Question: Why is the gain of an N-path filter a squared sinc, and why does N enter the bandwidth?

I am working through a sixteen-path filter (N = 16) clocked at f₀ = 100 MHz, with C = 100 pF in each path. For the total series resistance I have assumed R = 50 Ω. The switches are ideal, and each capacitor is connected to the RF node for 1/N of the clock period. For slow capacitors I was given two formulas:

gain at the clock frequency = [sin(π/N)/(π/N)]²
3 dB width = 1/(πNRC)

I can't see why the sinc is squared, or why N appears in the width when one capacitor at a time is connected to R. What is the smallest filter of this kind that I can solve in closed form, and does it reproduce both formulas?

Answer:

Take three paths. Among filters with two or more paths, three is the smallest N for which the gain at the clock frequency does not depend on the phase of the input, and the circuit can be solved for any R, C and input frequency. When the capacitors are slow, the solution becomes

H = [sin(π/3)/(π/3)]² / (1 + jy), with y = 3RC(ω − ω₀).

One sinc comes from averaging the input over a window, the other from rebuilding a sine wave out of steps. The N in the width comes from the fraction of time during which a capacitor can charge.

1. The model

A voltage source drives the RF node through R. Three equal capacitors C run from that node to ground, each through its own ideal switch. One switch is closed at any moment, and they take turns. The other two capacitors hold their voltages. Nothing else loads the node.

Conventions:

• T = 1/f₀ is the clock period, ω₀ = 2πf₀, and τ = T/3 is the length of one window.
• The source voltage is exp(jωt), with j² = −1. Real signals follow by taking real parts.
• H(ω) is the component of the RF-node voltage at the input frequency ω, divided by the source voltage.
• The 3 dB width is the distance in hertz between the two frequencies where |H|² is half its value at f₀.

These abbreviations keep the algebra short:

x = τ/(RC)
y = 3RC(ω − ω₀)
G = 1/(1 + jωRC)
q = exp(−x)
E = exp(jωτ)
Z = exp(jωT) = exp(jxy)

The last equality holds because ω₀T = 2π and (ω − ω₀)T = xy.

2. One capacitor through one period

Let a capacitor's window open at time t₁, and let s be the time since then. While the switch is closed,

RC dv/ds = exp[jω(t₁ + s)] − v.

Write the voltage at the opening as A exp(jωt₁). The solution in the window is

v = exp(jωt₁) [G exp(jωs) + (A − G) exp(−s/RC)].

At s = τ the switch opens and the voltage is held until t₁ + T, when the same capacitor's next window opens. In the steady state that voltage must be the old starting value multiplied by the phase factor Z:

A Z = G E + (A − G) q.

Solving for A gives

A = G (E − q)/(Z − q)
A − G = G (E − Z)/(Z − q).

Any deviation from this steady state is multiplied by q in each period. Since q < 1, the deviation dies out and the steady state is unique. The other two capacitors obey the same equation with their own opening times, so they have the same A.

3. The RF node

The node voltage is the voltage of whichever capacitor is connected. Divide it by exp(jωt), and what remains is

p(s) = G + (A − G) exp[−s(1/RC + jω)].

This function repeats in every window, so its period is τ = T/3. The node therefore carries the frequencies ω + 3mω₀ with integer m. The component at ω itself is the average of p over one window:

H = G + (A − G) G (1 − q/E)/x.

Inserting A − G gives the closed form

H = G + (G²/x) (1 − q/E)(E − Z)/(Z − q).

No assumption about the size of RC has been made so far.

4. Slow capacitors: both formulas appear

Now let x → 0 at fixed f₀ and fixed y. This makes RC long compared with a window and looks at frequencies near f₀ on the scale of the passband. Put θ = 2π/3, the clock angle covered by one window. Then ωτ → θ, and the pieces become

G → 0
G/x → 1/(jθ), so G²/x² → −1/θ²
(Z − q)/x → 1 + jy
(1 − q/E)(E − Z) → (1 − e^(−jθ))(e^(jθ) − 1) = 2 cos θ − 2 = −4 sin²(θ/2)

Putting them together,

H → [4 sin²(θ/2)/θ²] / (1 + jy) = [sin(π/3)/(π/3)]² / (1 + jy).

At ω = ω₀ we have y = 0, and the gain is

[sin(π/3)/(π/3)]² = [3√3/(2π)]² = 0.68392.

Half power is reached where 1 + y² = 2, so y = ±1. The corresponding angular frequencies are ω₀ ± 1/(3RC). Their separation in hertz is

2/(2π · 3RC) = 1/(3πRC).

Both results are the general formulas with N = 3. Note the factor of two in the width: 1/(2πNRC) is the distance from f₀ to one half-power point, and 1/(πNRC) is the full distance between the two.

5. Where the two sinc factors come from

The same limit can be followed with real voltages. Let the source be cos(ω₀t + φ), and choose the time origin so that window k is centred on the clock angle 2πk/3, with k = 0, 1, 2.

First factor. A slow capacitor is nearly constant during its window. In the steady state it gains no net charge there, so the average current through R is zero and the capacitor sits at the average of the source over the window:

V_k = (3/2π) ∫ cos(α + φ) dα = [sin(π/3)/(π/3)] cos(2πk/3 + φ).

The integral runs over the clock angle α, from 2πk/3 − π/3 to 2πk/3 + π/3.

Second factor. The RF node steps through V₀, V₁, V₂ and repeats. Its component at ω₀ is found by multiplying the staircase by cos(ω₀t + φ) and integrating over the period. Within each step this again integrates a cosine over an angle 2π/3, which gives another factor sin(π/3)/(π/3). The sum over the steps contains

cos²φ + cos²(φ + 2π/3) + cos²(φ + 4π/3) = 3/2,

so φ drops out. The amplitude is the product of the two factors, and the component in quadrature with the source vanishes.

The capacitor voltages themselves carry one sinc. The square belongs to the RF node, where the stored averages are turned back into a signal at the clock frequency.

6. Why two paths are too few

With N = 2 the same construction gives V₀ = (2/π) cos φ and V₁ = −(2/π) cos φ. The node carries a square wave, and its component in phase with the source is

(8/π²) cos²φ.

This depends on φ. At φ = π/2 both window averages are zero and the node shows no signal at all. The formula's value, (2/π)², is the mean of this expression over φ.

The frequency list explains the difference. A real input contains both +ω₀ and −ω₀, and a filter with N ≥ 2 paths shifts each of them by multiples of Nω₀. The negative component lands on +ω₀ if mN = 2 for some integer m, which for N ≥ 2 requires N = 2. From N = 3 onward it misses, and a single number describes the gain.

7. Why N enters the width

Remove the source signal and leave some charge on one capacitor. In each period it discharges through R for a time τ and holds for the rest. Its voltage falls by the factor exp(−τ/RC) per period T. Seen once per period, that is a decay with the time constant

RC · T/τ = 3RC.

The resistor is connected for a third of the time, so the capacitor responds three times more slowly than it would with a permanent connection. Clocking moves this slow response from zero frequency to f₀, where it extends to both sides. That gives the half-width 1/(2π · 3RC) on each side.

8. A check on power

A gain below one may look odd at the centre of the passband, since ideal switches and capacitors dissipate nothing. The power balance settles it. Let the source have amplitude V, and let S stand for the squared sinc.

• The current at ω₀ has amplitude V(1 − S)/R and is in phase with the source, so the source delivers V²(1 − S)/(2R).
• The mean square of the staircase is SV²/2, and the mean of source voltage times node voltage is also SV²/2. The mean square voltage across R is therefore V²/2 − SV² + SV²/2 = V²(1 − S)/2.

Divided by R, the second result equals the first. All the delivered power is dissipated in R, and the capacitors take none on average. The staircase differs from the sine wave, and that difference drives current through R.

9. Numbers for three paths

Keep f₀ = 100 MHz and R = 50 Ω. Use your 100 pF first, then two larger assumed values, 1000 pF and 10000 pF. The closed form of section 3 gives the following, with the half-power points found numerically from |H|²:

C = 100 pF, x = 0.667
  gain at f₀: 0.68660 (formula: 0.68392)
  3 dB width: 22.32 MHz (formula: 21.22 MHz)

C = 1000 pF, x = 0.0667
  gain at f₀: 0.68395 (formula: 0.68392)
  3 dB width: 2.123 MHz (formula: 2.122 MHz)

C = 10000 pF, x = 0.00667
  gain at f₀: 0.68392 (formula: 0.68392)
  3 dB width: 0.2122 MHz (formula: 0.2122 MHz)

From each case to the next, both the gain and the width move closer to the formulas, as the limit x → 0 requires.

10. From three paths to N

Replace τ = T/3 by τ = T/N, and y by NRC(ω − ω₀). The charging equation, the matching condition and the average over a window keep their form. The closed form for H is unchanged in terms of G, q, E, Z and x, and the window angle is now θ = 2π/N. The limit of section 4 becomes

H → [sin(π/N)/(π/N)]² / (1 + jNRC(ω − ω₀)), for N ≥ 3.

This is the general statement: the gain at f₀ is [sin(π/N)/(π/N)]², and the 3 dB width is 1/(πNRC). The premises are ideal switches that take turns without gap or overlap, a purely resistive source, equal capacitors, and RC long compared with T/N.

For your filter, N = 16 and C = 100 pF:

window length T/N: 0.625 ns
RC: 5 ns
x = T/(NRC): 0.125

gain at f₀, formula: 0.98721, or −0.112 dB
gain at f₀, closed form: 0.98722

3 dB width, formula: 3.979 MHz
3 dB width, closed form: 3.970 MHz

The two widths differ by 0.21 percent. These figures belong to the model with the assumed R.

The width depends on N and C through the product NC, which is the total capacitance. A three-path filter with 533.3 pF per path has the same total capacitance as yours, and the formula gives it the same width. Its gain at f₀ is still 0.684 instead of 0.987. At fixed total capacitance, then, going from three paths to 16 makes the staircase finer and raises the gain, while the narrowband width stays where it was.

Going from three paths to 16 at fixed total capacitance is shown here by |H| from the closed form, plotted against the input frequency for f₀ = 100 MHz, R = 50 Ω and a total of 1600 pF. The curve for 16 paths is higher across the plotted range, while the two passbands have nearly the same width.

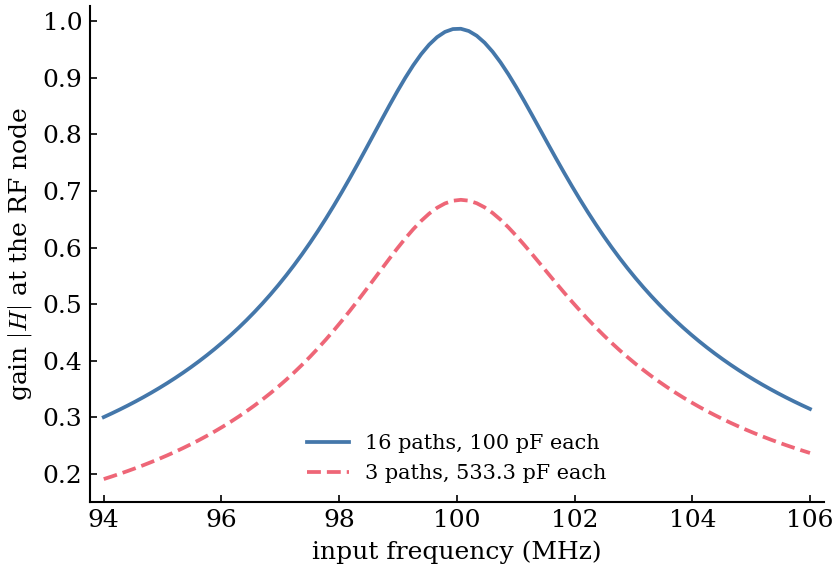

